\section*{Elimination and the metric}

\textbf{Student.} Eliminating the small component gives a Hamiltonian that contains its own eigenvalue. Why should orthogonality or the Hellmann--Feynman theorem survive that?

\textbf{Lecturer.} They survive with a metric. Take one electron of mass $m$ in a static, real, bounded potential energy $V$, with no vector potential. Measure $E$ from the rest energy $mc^2$, and let $\boldsymbol\sigma$ be the Pauli matrices and $\mathbf p=-i\hbar\nabla$. The Dirac equation for the upper (large) component $\phi$ and the lower (small) component $\chi$ is
\begin{equation}
(V-E)\phi+c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=0,\qquad
c\,\boldsymbol\sigma\cdot\mathbf p\,\phi=D\chi,\qquad D=2mc^2+E-V .
\end{equation}
Consider normalisable states for which $D$ has a positive lower bound. Then $\chi=X\phi$ with $X(E)=cD^{-1}\boldsymbol\sigma\cdot\mathbf p$, and
\begin{equation}\label{eq:H}
H(E)\phi=E\phi,\qquad
H(E)=V+\boldsymbol\sigma\cdot\mathbf p\,\frac{c^2}{2mc^2+E-V}\,\boldsymbol\sigma\cdot\mathbf p .
\end{equation}
Nothing has been expanded: each solution returns a Dirac solution $(\phi,X\phi)$. The elimination is called unnormalised because $\phi$ is not rescaled to carry the whole norm.

\textbf{Student.} But $V$ may jump, and two levels belong to two different operators.

\textbf{Lecturer.} In matrix elements, let the left $\boldsymbol\sigma\cdot\mathbf p$ act to the left. The resulting form is Hermitian for real $E$ and needs no derivative of $V$. For two levels, $D_i^{-1}-D_j^{-1}=-(E_i-E_j)/(D_iD_j)$ gives
\begin{equation}\label{eq:diff}
H(E_i)-H(E_j)=-(E_i-E_j)\,X_i^\dagger X_j .
\end{equation}
Between $\phi_i$ and $\phi_j$ the left side equals $(E_i-E_j)\langle\phi_i|\phi_j\rangle$. Hence
\begin{equation}\label{eq:metric}
\langle\phi_i|1+X_i^\dagger X_j|\phi_j\rangle=\delta_{ij},
\end{equation}
where the diagonal is our choice of normalisation, and an orthonormal basis is chosen within a degenerate level. Letting the two energies in \eqref{eq:diff} approach each other gives $\partial H/\partial E=-X^\dagger X$. For any scale of $\phi$, the squared Dirac norm $N$ and the weight $w$ of the lower component are therefore
\begin{equation}
N=\langle\phi|\phi\rangle+\langle\chi|\chi\rangle=\Big\langle\phi\Big|1-\frac{\partial H}{\partial E}\Big|\phi\Big\rangle,\qquad
w=\frac{\langle\chi|\chi\rangle}{N}.
\end{equation}

\textbf{Student.} Still, $H$ is Hermitian. When a parameter $\lambda$ changes, I would just average $\partial H/\partial\lambda$ over $\phi$.

\textbf{Lecturer.} The energy inside $H$ moves too. Suppose $E$ and $\phi$ are differentiable in $\lambda$, and differentiate $\langle\phi|H(E,\lambda)-E|\phi\rangle=0$. The terms with $d\phi/d\lambda$ vanish by \eqref{eq:H}, leaving
\begin{equation}\label{eq:hf}
\frac{dE}{d\lambda}=\frac{\langle\phi|\partial H/\partial\lambda|\phi\rangle}{\langle\phi|1-\partial H/\partial E|\phi\rangle}.
\end{equation}
Your denominator $\langle\phi|\phi\rangle$ would multiply every slope by $1/(1-w)$. If $\lambda$ enters through $V$, then $\partial_\lambda H=\partial_\lambda V+X^\dagger(\partial_\lambda V)X$, so both components feel the change. If $\lambda=mc^2$ at fixed $c$ and $V$, then $\partial_\lambda H=-2X^\dagger X$, and
\begin{equation}\label{eq:mass}
\frac{dE}{d(mc^2)}=-2w .
\end{equation}

\section*{The square well and its two parameters}

\textbf{Lecturer.} Restrict the motion to the $x$ axis and take $\sigma_x=+1$; the other spin state gives the same $H$. Let $V=-U<0$ for $|x|<a$ and $V=0$ outside. For $-2mc^2<E<0$, $D$ is positive in both regions.

\textbf{Student.} That leaves five quantities to vary: $m$, $c$, $\hbar$, $U$ and $a$.

\textbf{Lecturer.} They involve three dimensions, so there are two independent pure numbers. With $\Lambda=\hbar/mc$, choose
\begin{equation}
u=\frac{U}{mc^2},\qquad \ell=\frac{a}{\Lambda}.
\end{equation}
Two combinations will matter, one free of $c$ and one free of $m$:
\begin{equation}
z=\frac{a\sqrt{2mU}}{\hbar}=\ell\sqrt{2u},\qquad g=\frac{2Ua}{\hbar c}=2u\ell .
\end{equation}
Now set $\hbar=m=c=1$. Write $b=-E$ for the binding energy and $t=u-b$ for the height above the well bottom. Equation \eqref{eq:H} has even solutions $\phi=\cos kx$ inside and $\phi=\cos\theta\,e^{-\kappa(|x|-\ell)}$ outside, with
\begin{equation}
k^2=t(2+t),\qquad \kappa^2=b(2-b),\qquad \theta=k\ell,\qquad y=\kappa\ell .
\end{equation}

\textbf{Student.} And I match $\phi'$ at the wall.

\textbf{Lecturer.} That would make $\chi=-i\phi'/D$ jump, which the first-order Dirac equation forbids for bounded $V$. Match $\phi'/D$, with $D=2+t$ inside and $D=2-b$ outside:
\begin{equation}\label{eq:match}
\tan\theta=\sqrt{\frac{b(2+t)}{t(2-b)}},\qquad\text{so that}\qquad
\cos^2\theta=\frac{t(2-b)}{2u}.
\end{equation}
We follow the level with $0<\theta<\pi/2$. As $b$ rises at fixed $u$ and $\ell$, $\theta$ falls and the square root rises, so this branch has at most one root. Using $\sin\theta\cos\theta=k\kappa/2u$,
\begin{equation}\label{eq:int}
\begin{aligned}
\int_{\rm in}\phi^2dx&=\ell+\frac{\kappa}{2u}, &
\int_{\rm in}|\chi|^2dx&=\frac{t}{2+t}\Big(\ell-\frac{\kappa}{2u}\Big),\\
\int_{\rm out}\phi^2dx&=\frac{t(2-b)}{2u\kappa}, &
\int_{\rm out}|\chi|^2dx&=\frac{tb}{2u\kappa}.
\end{aligned}
\end{equation}
Their sum is $N=Q/[\kappa(2+t)]$, with $Q=2(1+t)y+2+t-b$. The weight $w$ and the total probability $P$ inside the well follow:
\begin{equation}\label{eq:wP}
w=\frac{t(2y+b)}{2Q},\qquad P=\frac{2(1+t)y+\kappa^2/u}{Q}.
\end{equation}
Equation \eqref{eq:hf} with $\lambda=U$ gives the depth dependence. Inserting the scaling form $E=-mc^2\,b(u,\ell)$ into \eqref{eq:mass} then gives the width dependence:
\begin{equation}\label{eq:slopes}
\frac{\partial b}{\partial u}=P,\qquad
\ell\frac{\partial b}{\partial\ell}=2w+uP-b .
\end{equation}
Since $P$ is a probability, $\partial b/\partial u$ cannot exceed 1.

\section*{The non-relativistic limit}

\textbf{Student.} As $c\to\infty$, $u$ goes to zero but $\ell$ diverges. Which limit is meant?

\textbf{Lecturer.} It is $u\to0$ at fixed $z$. The level obeys
\begin{equation}
\theta^2=z^2\,\frac tu\Big(1+\frac t2\Big),\qquad
\cos^2\theta=\frac tu\Big(1-\frac b2\Big).
\end{equation}
Dropping the brackets gives the Schr\"odinger condition $\cos\theta_0=\theta_0/z$, with $t_0=u\cos^2\theta_0$, $b_0=u\sin^2\theta_0$ and $y_0=\theta_0\tan\theta_0$. Put $t=t_0(1+\epsilon)$ and $\theta=\theta_0+\delta\theta$. To first order, the logarithms of the two equations give $2\,\delta\theta/\theta_0=\epsilon+t_0/2$ and $-2\tan\theta_0\,\delta\theta=\epsilon-b_0/2$. Eliminating $\delta\theta$, and expanding \eqref{eq:wP},
\begin{equation}\label{eq:nr}
\epsilon=\frac{b_0-y_0t_0}{2(1+y_0)}+O(u^2),\qquad
w=\frac{t_0y_0}{2(1+y_0)}+O(u^2).
\end{equation}

\textbf{Student.} The relativistic kinetic energy $\sqrt{1+k^2}-1$ lies below $k^2/2$, so the level should drop.

\textbf{Lecturer.} Compare the two terms in the numerator of $\epsilon$. The bracket $1+t/2$ in the equation for $\theta^2$ gives $-y_0t_0$. The bracket $1-b/2$ in the equation for $\cos^2\theta$ gives $b_0$, and this term is larger in magnitude, because
\begin{equation}
b_0-y_0t_0=u\sin\theta_0\,(\sin\theta_0-\theta_0\cos\theta_0)>0
\end{equation}
for $0<\theta_0<\pi/2$. At first order this level rises for every $z$. For $z\ll1$, $\theta_0\simeq z$ and $\epsilon\simeq uz^4/6$. For $z\gg1$, $y_0\simeq z$ and $\epsilon\simeq u/2z$.

\section*{Weak, narrow and wide wells}

\textbf{Student.} Then a depth beyond $mc^2$ must make the lower component large.

\textbf{Lecturer.} Test that on a weak well, $z\ll1$ and $g\ll1$. This covers both $u\to0$ at fixed $\ell$ and $\ell\to0$ at fixed $u$. Squaring \eqref{eq:match} and expanding the tangent,
\begin{equation}
\frac{b}{2-b}=\ell^2(u-b)^2\Big(1+\frac23\theta^2+\dots\Big).
\end{equation}
The leading solution is $b=g^2/2$, for which $b/u=z^2$ and $\theta^2\simeq z^2+g^2/4$. One iteration multiplies it by $1-b/2-2b/u+2\theta^2/3$:
\begin{equation}\label{eq:weak}
b=\frac{g^2}{2}\Big(1-\frac43z^2-\frac{g^2}{12}+\dots\Big).
\end{equation}
The $z^2$ term contains no $c$ and is a finite-width correction; the $g^2$ term is relativistic. Since $g^2=2uz^2$, they cross at $u=8$. Moreover, $y\simeq z^2$ and $Q\simeq2+u$ give $w\simeq g^2/4$, which is small at any depth in this regime.

\textbf{Student.} So I raise $g$ while the well shrinks.

\textbf{Lecturer.} Take $\ell\to0$ at fixed $0<g<\pi$, and write $b=1-\cos\gamma$ with $0<\gamma<\pi$. Then $t=g/2\ell-b$ gives $\theta=g/2+\ell\cos\gamma+O(\ell^2)$. The matching condition reads $\tan\theta=\tan(\gamma/2)\sqrt{1+2/t}$, so $\theta=\gamma/2+(\ell/g)\sin\gamma+O(\ell^2)$. Equating the two,
\begin{equation}\label{eq:narrow}
b=1-\cos g+2\ell\sin g\,\Big(\cos g-\frac{\sin g}{g}\Big)+O(\ell^2).
\end{equation}
Here $y\to0$ and $Q/t\to1$, so $w\to b/2=\sin^2(g/2)$. The components cross over to equal weight at $g=\pi/2$, where omitting the metric doubles every slope.

\textbf{Student.} In a wide well the momentum is small. Surely Schr\"odinger's equation is enough there.

\textbf{Lecturer.} It gives the leading term. Let $\ell\to\infty$ at fixed $0<u<2$. Equation \eqref{eq:match} becomes $\cot\theta=kd+O(k^3)$, with $d$ defined below, so $k(\ell+d)=\pi/2+O(k^3)$. With $t=k^2/2+O(k^4)$,
\begin{equation}\label{eq:wide}
t=\frac{\pi^2}{8(\ell+d)^2}+O(\ell^{-4}),\qquad
d=\frac{\sqrt{1-u/2}}{\sqrt{2u}} .
\end{equation}
Each wall is effectively moved out by $d$, and relativity shortens $d$ by the factor $\sqrt{1-u/2}$. This changes $t$ at relative order $1/\ell$, whereas $w\simeq t/2$ is of order $1/\ell^2$. The weight $w$ therefore does not measure the relativistic shift. The correction $2d/\ell$ reaches order one at $\ell\sim d$; for $u\ll1$ this is $z\sim1$, the crossover to the weak well.

\section*{The deep well}

\textbf{Student.} And if $u$ grows at fixed $\ell$? Outside the well, $D=2-b$ is heading for zero.

\textbf{Lecturer.} That ends the range of our premise. As $b\to2$, \eqref{eq:match} forces $\theta\to\pi/2$, so $t(2+t)\to\pi^2/4\ell^2$. The level reaches the lower continuum at
\begin{equation}
u_c=2+t_c,\qquad t_c=\sqrt{1+\frac{\pi^2}{4\ell^2}}-1 .
\end{equation}
For $\ell\ll1$, $u_c=\pi/2\ell+1+O(\ell)$, which is $g\to\pi$. For $\ell\gg1$, $u_c=2+\pi^2/8\ell^2+O(\ell^{-4})$. The two terms under the root cross at $\ell=\pi/2$.

Near $u_c$ we have $\kappa\to0$ and $Q\to t_c$, so $w\to1$ and $P\simeq2(1+t_c)\ell\kappa/t_c$. Integrating $\partial b/\partial u=P$ with $\kappa^2\simeq2(2-b)$ gives
\begin{equation}
2-b\simeq\frac{2\ell^2(1+t_c)^2}{t_c^2}\,(u_c-u)^2 .
\end{equation}
The level arrives with zero slope. Without the metric, \eqref{eq:int} would give the slope $P/(1-w)\to2(1+t_c)/(2+t_c)$, which exceeds the bound 1.

The depth $u$ runs in the figure from a weak well almost to $u_c=16.7$, at fixed $\ell=0.1$. The binding energy $b$ from \eqref{eq:match} first follows the Schr\"odinger value $b_0$, then bends over and meets the lower continuum at $b=2$ with zero slope, while $b_0$ keeps rising. The narrow-well form $1-\cos g$, derived for $g<\pi$ (here $u<15.7$), already has this shape, and the term of order $\ell$ in \eqref{eq:narrow} removes most of the remaining difference.

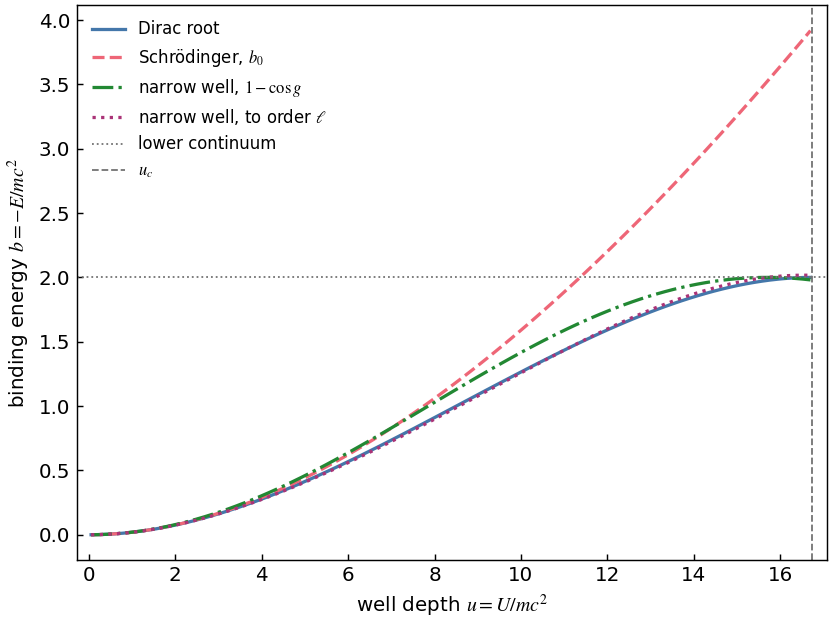

\section*{Numbers}

\textbf{Student.} I want to see those expansions against the root of \eqref{eq:match}.

\textbf{Lecturer.} Here is one well from each regime. In every row the correction brings $b$ closer to the root.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Regime & $u$ & $\ell$ & $b$, leading & $b$, corrected & $b$, root & $w$\\
\hline
Non-relativistic \eqref{eq:nr} & $0.05$ & $5$ & $0.032451$ & $0.032412$ & $0.032412$ & $0.00494$\\
Weak \eqref{eq:weak} & $0.5$ & $0.1$ & $0.005000$ & $0.004929$ & $0.004930$ & $0.00243$\\
Narrow \eqref{eq:narrow} & $100$ & $0.01$ & $1.4161$ & $1.4003$ & $1.4004$ & $0.692$\\
Wide \eqref{eq:wide} & $1$ & $10$ & $0.98766$ & $0.98881$ & $0.98888$ & $0.00550$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} What does that mean for a well of half-width $6$ nm and depth $0.3$ eV?

\textbf{Lecturer.} With the free-electron mass, $mc^2=511$ keV and $\Lambda=0.386$ pm, so $u=5.87 \times 10^{-7}$ and $z=16.8$. The level lies $2.33$ meV above the bottom, and \eqref{eq:nr} gives $\epsilon=1.42 \times 10^{-8}$ and $w=2.15 \times 10^{-9}$.

Now put the same well into a model two-band semiconductor channel, defined by the same equations with $2mc^2$ replaced by an assumed gap of $0.5$ eV and $c$ by an assumed velocity of $10^{6}$ m/s. In this model $\Lambda=2.63$ nm, $u=1.20$ and $\ell=2.28$. The level lies $38.9$ meV above the bottom, against $35.7$ meV from the Schr\"odinger condition and $38.1$ meV with the first-order correction. It would reach the lower band at a depth of $0.554$ eV.

\textbf{Student.} Does the metric show up in that model?

\textbf{Lecturer.} It does, in both the overlaps and the slopes. The well holds a second even level, with $\pi<\theta<3\pi/2$, bound by $68.1$ meV. Normalise both states to $N=1$, with $\phi(0)>0$. Their upper components overlap by $-0.0154$ and their lower components by $0.0154$, and the sum vanishes as \eqref{eq:metric} requires.

For the lowest level $w=0.0683$, and \eqref{eq:hf} gives $dE/dU=-P=-0.956$. Dividing by $\langle\phi|\phi\rangle$ instead gives $-1.03$, which would have the level sinking faster than the bottom of the well, in contradiction with \eqref{eq:slopes}.